\section*{Can a sealed electrolyte pocket in a gold bump plate itself shut?}

\subsection*{Question}

A gold bump has closed over a small cavity during plating. The cavity is full of plating solution with 50 mol/m$^3$ of dissolved gold, which is 0.05 molar gold sulfite. No channel leads back to the bath. The gold ions left inside can still deposit on the cavity wall. If I wait long enough, or keep the plating current on, will the cavity fill up? If it will not, how much of it must remain?

\subsection*{Answer}

It cannot fill up by itself. Let $C$ be the dissolved metal concentration at the moment of sealing and $V_m$ the molar volume of the solid metal. The trapped ions can fill at most the fraction $f=V_mC$ of the pocket, so a void fraction of at least $1-V_mC$ remains, unless the surrounding metal moves inward or further metal atoms arrive by diffusion. The proof is a balance of volume and a balance of metal atoms. It needs no assumption about the shape of the pocket or the speed of the deposition.

\subsection*{1. Premises and conventions}

Draw a closed surface in the solid metal around the pocket. Call the region inside it $\Omega$. It contains the pocket and a shell of solid metal. The index 0 marks the moment of sealing, and the index 1 marks any later moment.

\begin{itemize}
\item The \emph{pocket} is the part of $\Omega$ not occupied by solid metal. Its volume is $V_0$ at sealing and $V_1$ later. Liquid, gas and non-metallic precipitates all count as pocket. If the pocket breaks up into several cavities, $V_1$ is their total volume.
\item The \emph{void fraction} is $\varphi=V_1/V_0$. It refers to the original pocket volume.
\item The solid metal has the same molar volume $V_m$ at both moments, whether it belonged to the wall at sealing or was deposited afterwards. Pores in the new deposit are not metal, so they count as pocket.
\item The amounts $n_0$ and $n_1$ are the moles of solid metal in $\Omega$. The amounts $d_0$ and $d_1$ are the moles of dissolved metal in the pocket. Every metal atom in $\Omega$ belongs to one of these two groups at the two moments compared.
\item At sealing the pocket is full of electrolyte, and $C$ is the volume average of the dissolved metal concentration $c$:
\begin{equation}
C=\frac{1}{V_0}\int_{\text{pocket}} c\,dV ,\qquad d_0=CV_0 .
\end{equation}
\end{itemize}

Metal bound in a complex counts as dissolved metal, one mole for each mole of metal atoms. The ligands do not enter this count.

To see later what could heal the pocket, I first allow two external contributions. Let $N$ be the net moles of metal that enter $\Omega$ by diffusion through its outer surface. Let $W$ be the volume by which $\Omega$ shrinks because its outer surface moves inward together with the metal there. A sealed pocket with rigid surroundings and no diffusion has $N=0$ and $W=0$.

\subsection*{2. The two balances}

The region is made up of solid metal and pocket. Its volume at sealing is therefore $V_mn_0+V_0$, and its later volume is smaller by $W$:
\begin{equation}
V_mn_1+V_1=V_mn_0+V_0-W .
\end{equation}
Metal atoms are neither created nor destroyed by deposition or dissolution. The total number of moles changes by the inflow $N$:
\begin{equation}
n_1+d_1=n_0+d_0+N .
\end{equation}
The second balance gives the gain of solid metal,
\begin{equation}
n_1-n_0=d_0-d_1+N .
\end{equation}
Solve the first balance for $V_1$ and insert this gain:
\begin{equation}
V_1=V_0-W-V_m(n_1-n_0)=V_0-W-V_m(d_0-d_1+N).
\end{equation}
This identity lists every way in which the pocket volume can change under the premises. The wall can move in ($W$), atoms can come in from outside ($N$), or dissolved metal can become solid ($d_0-d_1$).

Dissolving metal at one place of the wall and depositing it at another leaves $d$ unchanged once both steps are complete. Such a transfer can reshape or displace the pocket, but it leaves $V_1$ as it was.

\subsection*{3. The bound for a sealed pocket}

Now set $W=0$ and $N=0$, and use $d_0=CV_0$. Division by $V_0$ gives
\begin{equation}
\varphi=1-V_mC+\frac{V_md_1}{V_0}.
\end{equation}
An amount of dissolved metal cannot be negative, so $d_1\ge 0$. Hence
\begin{equation}
\boxed{\;\varphi\ \ge\ 1-f,\qquad f=V_mC\;}
\end{equation}
with equality if and only if every dissolved metal atom has become solid. The net loss of pocket volume, as a fraction of $V_0$, is $1-\varphi$, and it is at most $f$.

For $f<1$ the bound is positive, and complete filling is impossible. The bound would reach zero at $C=1/V_m$. This is the number of moles per volume of the solid metal itself. Self-healing would thus require, at the least, that the solution carry as many metal atoms per volume as the metal that should replace it.

Two points about $C$ follow from its definition as an average.

First, depletion before sealing lowers the bound $f$ on the net loss of pocket volume. Take as an example a spherical pocket of radius $a_0$ with the assumed profile $c(r)=c_m[1-(r/a_0)^2]$, which falls towards the wall where the metal deposits. Here $r$ is the distance from the centre and $c_m$ the concentration at the centre. Then
\begin{equation}
C=\frac{3}{4\pi a_0^3}\int_0^{a_0}c_m\left(1-\frac{r^2}{a_0^2}\right)4\pi r^2\,dr=\frac{2}{5}\,c_m ,
\end{equation}
and the ions can fill at most $2V_mc_m/5$. More generally, if $c$ nowhere exceeds a bath value $c_b$, then $C\le c_b$ and $f\le V_mc_b$.

Second, if a fraction $g$ of the pocket was already gas at sealing and the liquid had mean concentration $C_\ell$, then $C=(1-g)C_\ell$. The ions can then fill at most $(1-g)V_mC_\ell$.

\subsection*{4. Does the plating current help?}

The atom balance contains no current, so the bound holds with the current on or off. A charge balance shows when even the small amount $f$ is out of reach.

Let the dissolved metal have oxidation state $z>0$ at both moments. Suppose it sits in a complex of charge number $q$. When one complex deposits its metal atom, the liquid loses the charge number $q$ and gets back ligands with total charge number $q-z$. The charge number of the liquid changes by
\begin{equation}
(q-z)-q=-z .
\end{equation}
This does not depend on $q$. Each electron that another species in the pocket gives up to the metal changes the charge number of the liquid by $+1$. Each electron that another species takes up changes it by $-1$.

Assume that ions do not cross the solid wall and that the liquid has the same net charge at both moments. Let $\xi=d_0-d_1$ be the moles of metal deposited in net terms, $e_+$ the moles of electrons given up by other species, and $e_-$ the moles taken up by other species. The charge changes must cancel:
\begin{equation}
-z\xi+e_+-e_-=0 ,\qquad\text{so}\qquad \xi=\frac{e_+-e_-}{z}\le\frac{e_+}{z}.
\end{equation}
Let the species other than the metal be able to give up at most $E$ moles of electrons per volume of the original pocket. Then $e_+\le EV_0$. Together with $\xi\le CV_0$ this yields the sharper statement
\begin{equation}
1-\varphi=\frac{V_m\xi}{V_0}\le V_m\min\!\left(C,\frac{E}{z}\right).
\end{equation}

If the metal couple is the sole reaction in the pocket, then $e_+=e_-=0$ and $\xi=0$. A current driven through the bump may then deposit metal on one side of the pocket, but an equal amount must dissolve on the other side. The pocket may move, and its volume stays the same. To use up the trapped metal ions, the liquid must contain a reducing agent with $E\ge zC$.

\subsection*{5. Does waiting help?}

The bound holds at every later moment, so waiting cannot defeat it. A simple rate model shows how the pocket approaches it.

Take a spherical pocket of radius $a(t)$ with $a(0)=a_0$. Assume that the pocket contents stay well mixed, that reducing agent is present in excess, and that metal deposits evenly at the rate $kc$ per wall area, with a constant $k>0$. Here $c(t)$ is the amount of dissolved metal per current pocket volume, and $c(0)=C$ with $V_mC<1$. Each mole deposited adds the volume $V_m$, so the wall advances as
\begin{equation}
\frac{da}{dt}=-V_mkc .
\end{equation}
The dissolved amount is $\tfrac{4}{3}\pi a^3c$, and it falls at the rate $4\pi a^2kc$. Therefore
\begin{equation}
\frac{d}{dt}\left(a^3c\right)=-3a^2kc=\frac{3a^2}{V_m}\frac{da}{dt}=\frac{1}{V_m}\frac{d}{dt}\left(a^3\right).
\end{equation}
Both sides are total derivatives. Multiplication by $V_m$ and integration from the moment of sealing give
\begin{equation}
a^3(1-V_mc)=a_0^3(1-V_mC)\equiv a_\infty^3 .
\end{equation}
Solve this for $V_mc$ and insert it into the equation for the wall:
\begin{equation}
\frac{da}{dt}=-k\left(1-\frac{a_\infty^3}{a^3}\right)
=-k\,(a-a_\infty)\,\frac{a^2+aa_\infty+a_\infty^2}{a^3}.
\end{equation}
The radius $a=a_\infty$ is a stationary solution. Because the right-hand side is smooth for $a>0$, a solution that starts above $a_\infty$ cannot cross it. The radius therefore falls and stays between $a_\infty$ and $a_0$. In this range the last fraction is at least $1/a$, and $1/a\ge 1/a_0$. It follows that
\begin{equation}
0\le a-a_\infty\le(a_0-a_\infty)\,e^{-kt/a_0}.
\end{equation}
The radius tends to $a_\infty$, and the void fraction tends to
\begin{equation}
\left(\frac{a_\infty}{a_0}\right)^3=1-V_mC .
\end{equation}
The constant $k$ sets how fast this happens and drops out of the final state. A faster reaction gives the same remaining void sooner.

The final deposit is a layer of thickness
\begin{equation}
\delta=a_0-a_\infty=a_0\left[1-(1-f)^{1/3}\right].
\end{equation}
For $f\to0$ the bracket divided by $f$ tends to $1/3$, so the leading term is $\delta\simeq a_0f/3$. The factor $1/3$ is the ratio of the volume of a sphere to the product of its surface area and its radius.

\subsection*{6. What an open cavity has that a sealed one lacks}

The difference is resupply. To count it, consider a cavity that can exchange its liquid. In each round the remaining void is filled with fresh solution of concentration $C$, all the dissolved metal in it is deposited, and the spent liquid is drained. Assume that the cavity stays open and that $0<f<1$.

Each round is one use of the bound with equality, applied to the void that is left. It multiplies the void fraction by $1-f$. After $m$ rounds
\begin{equation}
\varphi_m=(1-f)^m .
\end{equation}
A sealed pocket has the single round $m=1$. To halve the void takes, with $m$ treated as a continuous variable,
\begin{equation}
m_{1/2}=\frac{\ln 2}{-\ln(1-f)}
\end{equation}
rounds. The total volume of fresh solution used in $m$ rounds is a geometric sum,
\begin{equation}
V_0\sum_{j=0}^{m-1}(1-f)^j=V_0\,\frac{1-(1-f)^m}{f},
\end{equation}
which tends to $V_0/f$ as $m\to\infty$. This limit agrees with the atom count: filling the volume $V_0$ with metal takes $V_0/V_m$ moles, and these are contained in the solution volume $V_0/(V_mC)$.

\subsection*{7. What would be needed to close the pocket}

Return to the identity of section 2 and demand $V_1=0$. A pocket of zero volume holds no dissolved metal, so $d_1=0$. The identity becomes
\begin{equation}
W+V_mN=V_0(1-f).
\end{equation}
Inward motion of the surrounding metal and inflow of atoms must together supply the volume that the trapped ions could not fill. If the surroundings stay rigid, then $W=0$, and the number of atoms that must diffuse in for each metal atom originally dissolved in the pocket is
\begin{equation}
\frac{N}{d_0}=\frac{V_0(1-f)/V_m}{CV_0}=\frac{1-f}{f}.
\end{equation}

This condition is necessary for closure. The solvent also takes up room. If it cannot leave the pocket and cannot be compressed below some volume $V_s>0$, then $V_1\ge V_s$, whatever the walls and the diffusing atoms do. Complete closure therefore also requires the solvent to escape. The bound of section 3 remains valid in either case, because an additional constraint can exclude final states but cannot add new ones.

\subsection*{8. Numbers for the gold bump}

Take a model gold bump with an assumed molar volume $V_m$ of 10 cm$^3$/mol and a spherical pocket of assumed radius 100 nm. The pocket is full of solution with 50 mol/m$^3$ of dissolved gold. Its surroundings are rigid, and no atoms diffuse in. The results belong to this model.

The largest fraction that the trapped gold can fill is
\begin{equation}
f=V_mC ,
\end{equation}
which is 0.0500 percent. At least 99.95 percent of the pocket volume remains void.

Almost the whole pocket stays void at the concentration of the trapped gold solution, and the bound reaches zero only at $C=1/V_m$, which is 1.00 × 10⁵ mol/m$^3$, the concentration of metal atoms in the solid itself. The curve shows the smallest possible void fraction $1-V_mC$ of a sealed pocket against $C$ on a logarithmic scale, with $V_m$ held at 10 cm$^3$/mol, rigid surroundings and no diffusion.

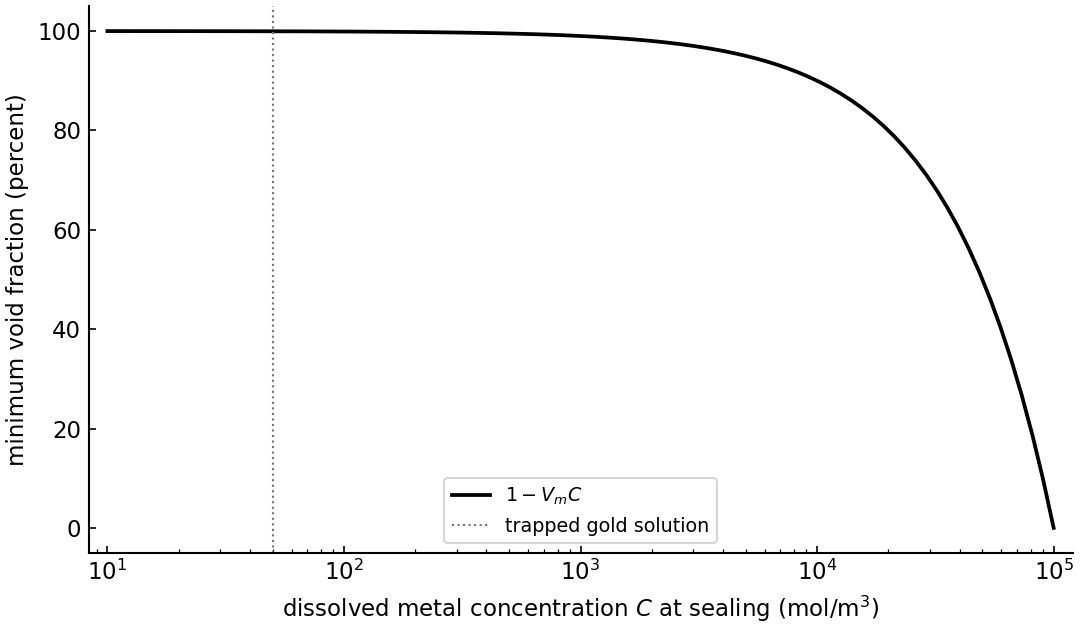

The pocket holds 1.26 × 10⁵ dissolved gold atoms. If all of them deposit evenly on the wall, they form a layer with a mean thickness $\delta$ of 0.0167 nm. The cube root of the volume per atom in the solid, $(V_m/N_A)^{1/3}$ with the Avogadro constant $N_A$, is 0.255 nm. The mean thickness is smaller than this atomic length, so the trapped gold does not amount to one layer of that thickness.

To close the pocket by diffusion alone, 1999 further gold atoms would have to arrive for each one that was dissolved in it, and the solvent would have to leave. If the cavity were still open, halving its void by the rounds of section 6 would take 1386 fillings with fresh solution. The sealed pocket gets one filling, and its void fraction stays at or above 99.95 percent however long you wait.